\section{Rotation-protected Dirac points from band inversion}

\subsection{Premises and notation}

Independent electrons with spin--orbit coupling move in a crystal of period $c$ along $z$. The crystal has three mutually commuting symmetries: antiunitary time reversal $T$, with $T^2=-1$; inversion $P$, with $P^2=1$; and a rotation $C_n$ by $\alpha=2\pi/n$ about the $z$ axis through the inversion centre. The crystallographic restriction allows $n=2,3,4,6$. A full turn reverses the sign of a spinor, so $C_n^n=-1$.

Four bands, separated in energy from all others, are described by a smooth, periodic $4\times4$ Bloch Hamiltonian in a basis in which the symmetry operators do not depend on $\mathbf k$:
\begin{equation}
PH(\mathbf k)P^{-1}=TH(\mathbf k)T^{-1}=H(-\mathbf k),\qquad
C_nH(\mathbf k)C_n^{-1}=H(R_n\mathbf k).
\label{eq:sym}
\end{equation}
We write $k_\pm=k_x\pm ik_y$ and $k_\parallel^2=k_x^2+k_y^2$. The rotation $R_n$ multiplies $k_\pm$ by $e^{\pm i\alpha}$ and leaves $k_z$ unchanged. The line $k_\parallel=0$ is called the axis. A crossing on the axis is called stable if it persists there, possibly displaced, under every sufficiently small perturbation that respects Eq.~\eqref{eq:sym}.

\subsection{Two doublets and their coupling}

The product $\Theta=PT$ is antiunitary, obeys $\Theta^2=-1$ and commutes with $H(\mathbf k)$ at each $\mathbf k$. Antiunitarity means $\langle\Theta x|\Theta y\rangle=\langle y|x\rangle$ for any states $x$ and $y$. Hence
\begin{equation}
\langle x|\Theta x\rangle=\langle\Theta^2x|\Theta x\rangle=-\langle x|\Theta x\rangle=0 .
\label{eq:kramers}
\end{equation}
An eigenstate and its image under $\Theta$ are therefore orthogonal and have the same energy. The four bands form two doublets.

Choose a common eigenvector $a$ of $C_n$ and $P$. Since $\Theta$ commutes with both operators, $\Theta a$ is also a common eigenvector, with the same parity. The orthogonal complement of these two states is invariant under $C_n$, $P$ and $\Theta$, so it contains a second such pair, $b$ and $\Theta b$. We use the ordered basis $(a,b,\Theta a,\Theta b)$ and define
\begin{equation}
\epsilon+m=\langle a|H|a\rangle,\quad
\epsilon-m=\langle b|H|b\rangle,\quad
u=\langle a|H|b\rangle,\quad
w=\langle a|H|\Theta b\rangle .
\end{equation}
The remaining elements follow from $\langle\Theta x|H|\Theta y\rangle=\langle x|H|y\rangle^*$ and $\Theta^2=-1$. These give $\langle\Theta a|H|\Theta b\rangle=u^*$ and $\langle\Theta a|H|b\rangle=-w^*$, while $\langle a|H|\Theta a\rangle$ and $\langle b|H|\Theta b\rangle$ vanish by the argument of Eq.~\eqref{eq:kramers}. Thus
\begin{equation}
H=\epsilon+\begin{pmatrix}
m&u&0&w\\
u^*&-m&-w&0\\
0&-w^*&m&u^*\\
w^*&0&u&-m
\end{pmatrix}.
\label{eq:general}
\end{equation}
The matrix $H-\epsilon$ is traceless, and its square is $m^2+|u|^2+|w|^2$ times the identity. The two doublets have the energies
\begin{equation}
E^\pm=\epsilon\pm\sqrt{m^2+|u|^2+|w|^2}.
\label{eq:spectrum}
\end{equation}
A crossing requires $m=u=w=0$, which amounts to five real conditions.

\subsection{The rotation criterion}

Because $C_n^n=-1$, the rotation eigenvalues are $\lambda=e^{-i\alpha j}$, with $j$ half an odd integer, defined modulo $n$. If $C_na=\lambda_aa$, antilinearity gives $C_n\Theta a=\lambda_a^*\Theta a$. Each doublet on the axis thus carries an eigenvalue set $\{\lambda,\lambda^*\}$. The distinct sets are obtained from $1/2\le j\le n/2$:
\begin{equation}
\begin{array}{c|ccc}
 & j=1/2 & j=3/2 & j=5/2\\ \hline
n=2 & \{\pm i\} & & \\
n=3 & \{e^{\pm i\pi/3}\} & \{-1,-1\} & \\
n=4 & \{e^{\pm i\pi/4}\} & \{e^{\pm 3i\pi/4}\} & \\
n=6 & \{e^{\pm i\pi/6}\} & \{\pm i\} & \{e^{\pm 5i\pi/6}\}
\end{array}
\label{eq:sets}
\end{equation}
In our basis $C_n=\mathrm{diag}(\lambda_a,\lambda_b,\lambda_a^*,\lambda_b^*)$. The matrix elements of the rotation condition in Eq.~\eqref{eq:sym} read
\begin{equation}
m(R_n\mathbf k)=m(\mathbf k),\quad
u(R_n\mathbf k)=\lambda_a\lambda_b^*\,u(\mathbf k),\quad
w(R_n\mathbf k)=\lambda_a\lambda_b\,w(\mathbf k).
\label{eq:covariance}
\end{equation}
On the axis $R_n\mathbf k=\mathbf k$, so that
\begin{equation}
(1-\lambda_a\lambda_b^*)\,u=0,\qquad (1-\lambda_a\lambda_b)\,w=0 .
\label{eq:selection}
\end{equation}

Suppose first that the two sets differ. Then $\lambda_a$ equals neither $\lambda_b$ nor $\lambda_b^*$, and Eq.~\eqref{eq:selection} forces $u=w=0$ along the whole axis. One condition, $m(k_z)=0$, remains for one variable. We call the bands inverted if $m$ has opposite signs at $k_z=0$ and $k_z=\pi/c$. The intermediate value theorem then gives a zero between these points. A small symmetric perturbation changes neither the two signs nor the discrete eigenvalues, so a zero at which $m$ changes sign is stable. Inversion makes $m$ even in $\mathbf k$, and the crossings come in pairs at opposite $k_z$.

Suppose next that the sets coincide. After exchanging the roles of $b$ and $\Theta b$ if necessary, $\lambda_a=\lambda_b$, and the complex amplitude $u$ is allowed on the axis. A crossing then requires the curve $k_z\mapsto(m,\mathrm{Re}\,u,\mathrm{Im}\,u)$ to pass through the origin of a three-dimensional space. A smooth curve fills no volume, so an arbitrarily small shift moves it off the origin. For a crossing at $0<k_z<\pi/c$ this shift is compatible with $P$ and $T$, which merely fix the accompanying shift near $-k_z$. A crossing at $k_z=0$ or $\pi/c$ is removed from that point by a shift of $m$, and any crossing that then appears nearby is of the type just treated.

A stable crossing on the axis therefore requires different eigenvalue sets, and different sets together with band inversion produce one. By Eq.~\eqref{eq:sets}, this is possible for $n=3,4,6$. It is impossible for $n=2$, where there is a single set.

\subsection{The band-inversion model}

Take $n=6$, an even state $a$ with $j=1/2$ and an odd state $b$ with $j=3/2$. Then
\begin{equation}
P=\mathrm{diag}(1,-1,1,-1),\qquad
C_6=\mathrm{diag}(e^{-i\alpha/2},e^{-3i\alpha/2},e^{i\alpha/2},e^{3i\alpha/2}),
\end{equation}
with $\alpha=\pi/3$. Inversion makes $u$ and $w$ odd in $\mathbf k$. By Eq.~\eqref{eq:covariance}, a rotation multiplies $u$ by $e^{i\alpha}$ and $w$ by $e^{-2i\alpha}$.

The model is defined by keeping all terms through second order in $\mathbf k$. The odd monomials available are $k_+$, $k_-$ and $k_z$, which acquire the factors $e^{i\alpha}$, $e^{-i\alpha}$ and $1$. Hence $u=Ak_+$ and $w=0$. The invariant even monomials are $1$, $k_z^2$ and $k_\parallel^2$, so $m$ takes the form
\begin{equation}
M(\mathbf k)=M_0-M_1k_z^2-M_2k_\parallel^2 .
\label{eq:mass}
\end{equation}
We take $A\neq0$ and make it positive by the choice of the phase of $b$. We also take $M_0,M_1,M_2>0$, so that the order of the two doublets at $\mathbf k=0$ is opposite to their order at large $|\mathbf k|$ in every direction. The term $\epsilon$ affects neither the eigenvectors nor the positions of crossings, and we set it to zero.

Equation~\eqref{eq:general} now separates into a block $s=+1$ on $(a,b)$ and a block $s=-1$ on $(\Theta a,\Theta b)$. With Pauli matrices $\boldsymbol\tau$ acting within each block,
\begin{equation}
h_s=\mathbf d_s\cdot\boldsymbol\tau,\qquad
\mathbf d_s=(Ak_x,\,-sAk_y,\,M),\qquad
E^\pm=\pm\sqrt{M^2+A^2k_\parallel^2}.
\label{eq:blocks}
\end{equation}
The gap closes where $k_\parallel=0$ and $M=0$, that is, at the two nodes
\begin{equation}
\mathbf k=(0,0,\eta q_0),\qquad q_0=\sqrt{M_0/M_1},\qquad \eta=\pm1 .
\label{eq:nodes}
\end{equation}
Put $k_z=\eta q_0+p$. To first order in the distance from a node, $M=-2\eta M_1q_0p$, and
\begin{equation}
E^\pm=\pm\hbar\sqrt{v_\parallel^2k_\parallel^2+v_z^2p^2},\qquad
\hbar v_\parallel=A,\qquad \hbar v_z=2M_1q_0 .
\label{eq:cone}
\end{equation}
Each node is fourfold degenerate with linear dispersion in all three directions: it is a Dirac point.

The model also displays the failure of a twofold axis. Add $w=\delta k_z$ with real $\delta\neq0$. This term is odd in $\mathbf k$ and has the form required by Eq.~\eqref{eq:general}, so it preserves $P$ and $T$. It satisfies Eq.~\eqref{eq:covariance} if $e^{-2i\alpha}=1$, which holds for $n=2$ and fails for $n=3,4,6$. The energies become
\begin{equation}
E^\pm=\pm\sqrt{M^2+A^2k_\parallel^2+\delta^2k_z^2}.
\end{equation}
The last two terms under the root vanish together at $\mathbf k=0$ alone, where $M=M_0\neq0$. Lowering $C_6$ to $C_2$ in this way gaps both nodes. In what follows $\delta=0$.

\subsection{Chern charge of the nodes}

For a normalised band eigenvector $\psi$, define the Berry connection $\boldsymbol{\mathcal A}=i\langle\psi|\nabla_{\mathbf k}\psi\rangle$ and the curvature $\boldsymbol\Omega=\nabla_{\mathbf k}\times\boldsymbol{\mathcal A}$. The Chern charge of a node is the outward flux of $\boldsymbol\Omega$ through a small sphere around it, divided by $2\pi$ and summed over the bands below the node.

Let $\theta$ and $\phi$ be the polar and azimuthal angles of $\mathbf d_s$. The lower eigenvector of $h_s$, its connection and its curvature are, written as differential forms,
\begin{equation}
\psi=\begin{pmatrix}e^{-i\phi}\sin(\theta/2)\\-\cos(\theta/2)\end{pmatrix},\qquad
\mathcal A=\sin^2(\theta/2)\,d\phi,\qquad
\Omega=\tfrac12\sin\theta\,d\theta\wedge d\phi .
\label{eq:berry}
\end{equation}
The flux through a surface is thus half the oriented solid angle swept out by $\mathbf d_s$. Near a node, $\mathbf d_s$ is an invertible linear function of the displacement. Its direction covers the unit sphere once, with the orientation given by the sign of the Jacobian. Block $s$ therefore contributes
\begin{equation}
\chi_{s\eta}=\mathrm{sgn}\det\frac{\partial\mathbf d_s}{\partial\mathbf k}
=\mathrm{sgn}\left[A\,(-sA)\,(-2\eta M_1q_0)\right]=s\eta .
\label{eq:charge}
\end{equation}
Each Dirac point consists of two Weyl points of opposite charge, and its net charge is $\chi_{+,\eta}+\chi_{-,\eta}=0$.

This cancellation does not depend on the separation into blocks. The curvature summed over the lower doublet is independent of the orthonormal frame chosen in that doublet, and $\Theta$ maps one such frame to another at the same $\mathbf k$. Since $\langle\psi|\nabla\psi\rangle$ is imaginary,
\begin{equation}
i\langle\Theta\psi|\nabla\Theta\psi\rangle=i\langle\psi|\nabla\psi\rangle^*=-\boldsymbol{\mathcal A}.
\end{equation}
The summed curvature equals its own negative and vanishes wherever the doublets are separated. The stability of the Dirac point comes from Eq.~\eqref{eq:selection}, with no net Berry flux to support it.

\subsection{Invariants of the plane $k_z=0$}

Fix $k_z\neq\pm q_0$ and write $m_z=M_0-M_1k_z^2$. The plane is gapped. Because $M_2>0$, the direction of $\mathbf d_s$ tends to $-\hat{\mathbf z}$ as $k_\parallel\to\infty$. The plane can therefore be closed into a sphere, and each block has an integer Chern number $N_s$.

If $\gamma$ is the azimuth of $\mathbf k$, Eq.~\eqref{eq:blocks} gives $\phi=-s\gamma$ and $\cos\theta=M/|\mathbf d_s|$, which depends on $k_\parallel$ but not on $\gamma$. Equation~\eqref{eq:berry} becomes
\begin{equation}
\Omega_{z,s}=\frac{s}{2k_\parallel}\frac{\partial\cos\theta}{\partial k_\parallel}
=-\frac{sA^2\,(m_z+M_2k_\parallel^2)}{2\left[(m_z-M_2k_\parallel^2)^2+A^2k_\parallel^2\right]^{3/2}} .
\label{eq:curvature}
\end{equation}
The radial integral is that of a total derivative, with $\cos\theta=\mathrm{sgn}\,m_z$ at the origin and $\cos\theta=-1$ at infinity:
\begin{equation}
N_s(k_z)=\int_0^\infty\Omega_{z,s}\,k_\parallel\,dk_\parallel
=-\frac s2\left(1+\mathrm{sgn}\,m_z\right)
=\begin{cases}-s,&|k_z|<q_0,\\ 0,&|k_z|>q_0.\end{cases}
\label{eq:chern}
\end{equation}
As $k_z$ increases through $\eta q_0$, the number $N_s$ jumps by $s\eta$, in agreement with Eq.~\eqref{eq:charge}.

In the plane $k_z=0$ the block label is a symmetry eigenvalue. The reflection $k_z\to-k_z$ is represented by
\begin{equation}
\sigma_h=PC_6^3=\mathrm{diag}(-i,-i,i,i).
\end{equation}
It commutes with $H$ in this plane and forces $w=0$ there to all orders in $\mathbf k$. Block $s$ has the mirror eigenvalue $-is$. The mirror Chern number, defined as half the Chern number of the sector $+i$ minus half that of the sector $-i$, is
\begin{equation}
n_M=\tfrac12\left[N_-(0)-N_+(0)\right]=1 .
\label{eq:mirror}
\end{equation}

The $\mathbb Z_2$ invariant $\nu$ refers to the whole Brillouin zone and needs one further premise. Let the model be the expansion of lattice bands whose doublets touch at the two nodes and nowhere else, with $m<0$ at the seven time-reversal-invariant momenta other than $\mathbf k=0$. The planes $k_z=0$ and $k_z=\pi/c$ are then gapped and symmetric under $P$ and $T$, so the Fu--Kane parity criterion applies to each:
\begin{equation}
(-1)^\nu=\prod_{i=1}^4\xi_i .
\end{equation}
Here $\xi_i$ is the parity of the lower doublet at the four invariant momenta of the plane. At these momenta $H$ commutes with $P$, so $u=w=0$. The lower doublet is the odd one where $m>0$ and the even one where $m<0$. Hence $\xi=-1$ at $\mathbf k=0$ and $\xi=+1$ at the other seven points, which gives
\begin{equation}
\nu(k_z=0)=1,\qquad \nu(k_z=\pi/c)=0 .
\end{equation}
The plane $k_z=0$ is a two-dimensional topological insulator.

\subsection{Zeeman field along the axis}

Let a field $B$ along $z$ enter through a $\mathbf k$-independent Zeeman term linear in $B$. The vector potential is omitted as a premise of the model, so $\mathbf k$ remains a good quantum number. The Zeeman term commutes with $C_6$, whose four eigenvalues are distinct, and is therefore diagonal. It is odd under $\Theta$, so it shifts the partners of a doublet oppositely:
\begin{equation}
H_Z=\tfrac12\mu_BB\,\mathrm{diag}(g_a,g_b,-g_a,-g_b).
\end{equation}
This equation defines the factors $g_a$ and $g_b$; $\mu_B$ is the Bohr magneton. The blocks become
\begin{equation}
h_s=sZ_0+\mathbf d_s\cdot\boldsymbol\tau,\qquad
\mathbf d_s=(Ak_x,\,-sAk_y,\,M+sZ),
\end{equation}
with
\begin{equation}
Z_0=\tfrac14(g_a+g_b)\mu_BB,\qquad Z=\tfrac14(g_a-g_b)\mu_BB .
\label{eq:zeeman}
\end{equation}
Their energies are $E_s^\pm=sZ_0\pm|\mathbf d_s|$. We restrict the parameters to $|Z_0|<Z<M_0$. Since $|\mathbf d_+|+|\mathbf d_-|\ge|M+Z|+|M-Z|\ge2Z$,
\begin{equation}
E_s^+-E_{-s}^-=2sZ_0+|\mathbf d_+|+|\mathbf d_-|\ge2\,(Z-|Z_0|)>0 .
\end{equation}
The upper band of either block thus stays above the lower band of the other, and the gap between the second and third levels closes just where one of the vectors $\mathbf d_s$ vanishes.

Within block $s$ the field replaces $M_0$ by $M_0+sZ$ and adds a constant, so Eqs.~\eqref{eq:nodes}, \eqref{eq:charge} and \eqref{eq:chern} carry over. There are four twofold nodes, at
\begin{equation}
k_z=\eta q_s,\qquad q_s=\sqrt{\frac{M_0+sZ}{M_1}},\qquad E=sZ_0,\qquad \chi_{s\eta}=s\eta .
\label{eq:weyl}
\end{equation}
Each is a Weyl point. Its charge is an integer flux through a sphere on which the gap is open, so no sufficiently small perturbation that preserves the lattice translations can remove it. The two Weyl points that emerge from one Dirac point are separated by
\begin{equation}
\Delta q=q_+-q_-=\frac{Z}{M_1q_0}\left[1+\frac{Z^2}{8M_0^2}+O\!\left(\frac{Z^4}{M_0^4}\right)\right].
\label{eq:split}
\end{equation}
The total Chern number $N=N_++N_-$ of the two lower bands is $-1$ for $q_-<|k_z|<q_+$ and zero in the other gapped planes. The field preserves $\sigma_h$, and $Z<M_0$ keeps both blocks inverted at $k_z=0$, so $n_M=1$ persists.

For $Z_0=0$, zero temperature and the Fermi level at $E=0$, the two lower bands are full and the two upper bands are empty. The Thouless--Kohmoto--Nightingale--den Nijs formula then applies to each gapped plane. With electron charge $-e$, Planck's constant $h$ and the convention $j_x=\sigma_{xy}\mathcal E_y$ for the current driven by an electric field $\mathcal E_y$, it gives
\begin{equation}
\sigma_{xy}=-\frac{e^2}{h}\int\frac{dk_z}{2\pi}\,N(k_z)=\frac{e^2}{\pi h}\,\Delta q .
\label{eq:hall}
\end{equation}

\subsection{Numerical illustration}

As a model system for Na$_3$Bi in a Zeeman field along $c$, take the Hamiltonian above with $z$ along $c$. Its symmetry, its doublets and its parameters are assumed, and the results belong to the model, not to the compound. The assumed values are $M_0$ = 80 meV, $M_1$ = 0.1 eV\,nm$^2$, $M_2$ = 0.15 eV\,nm$^2$, $A$ = 0.25 eV\,nm, $g_a$ = 20 and $g_b$ = −20.

At zero field, Eq.~\eqref{eq:nodes} places the Dirac points at $k_z=\pm q_0$ with $q_0$ = 0.8944 nm$^{-1}$. The velocities of Eq.~\eqref{eq:cone} are $v_\parallel$ = 380 km/s and $v_z$ = 272 km/s. Numerical integration of Eq.~\eqref{eq:curvature} at $k_z=0$ gives $N_+$ = -1.000, in agreement with Eq.~\eqref{eq:chern}.

At $B$ = 5 T, Eq.~\eqref{eq:zeeman} gives $Z_0=0$ and $Z$ = 2.89 meV, so the condition $|Z_0|<Z<M_0$ is met. At the former Dirac points the levels are split by $2Z$ = 5.79 meV. The four Weyl points of Eq.~\eqref{eq:weyl} lie at zero energy, with the following positions and charges.
\begin{center}
\begin{tabular}{cccc}
\hline
Block $s$ & $q_s$ (nm$^{-1}$) & Charge at $+q_s$ & Charge at $-q_s$\\
\hline
$+1$ & 0.9105 & $+1$ & $-1$\\
$-1$ & 0.8781 & $-1$ & $+1$\\
\hline
\end{tabular}
\end{center}
Each Dirac point has split into a pair separated by $\Delta q$ = 0.032363 nm$^{-1}$; the term linear in $Z$ in Eq.~\eqref{eq:split} gives 0.032358 nm$^{-1}$. The two intervals of width $\Delta q$ carry the Chern number $N=-1$, and by Eq.~\eqref{eq:hall} they give the model a Hall conductivity $\sigma_{xy}$ = 3.99 S/cm.

The plot below shows the four levels on the axis near the former Dirac point at $+q_0$, for $B$ = 5 T: the states $a$ and $b$ have the energies $\pm(M+Z)$, and $\Theta a$ and $\Theta b$ have $\pm(M-Z)$. The two crossings at $E=0$ are the Weyl points, that of block $s=-1$ at $q_-$ = 0.8781 nm$^{-1}$ and that of block $s=+1$ at $q_+$ = 0.9105 nm$^{-1}$. Between them only block $s=+1$ is still inverted, with $a$ above $b$, which gives these planes the Chern number $N=-1$.

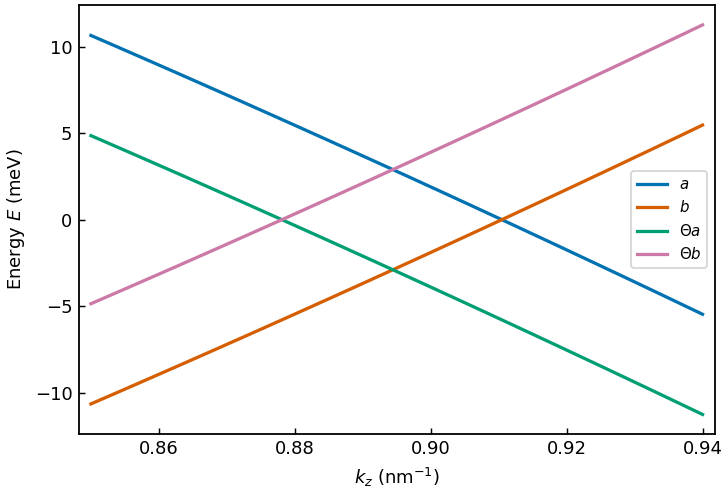

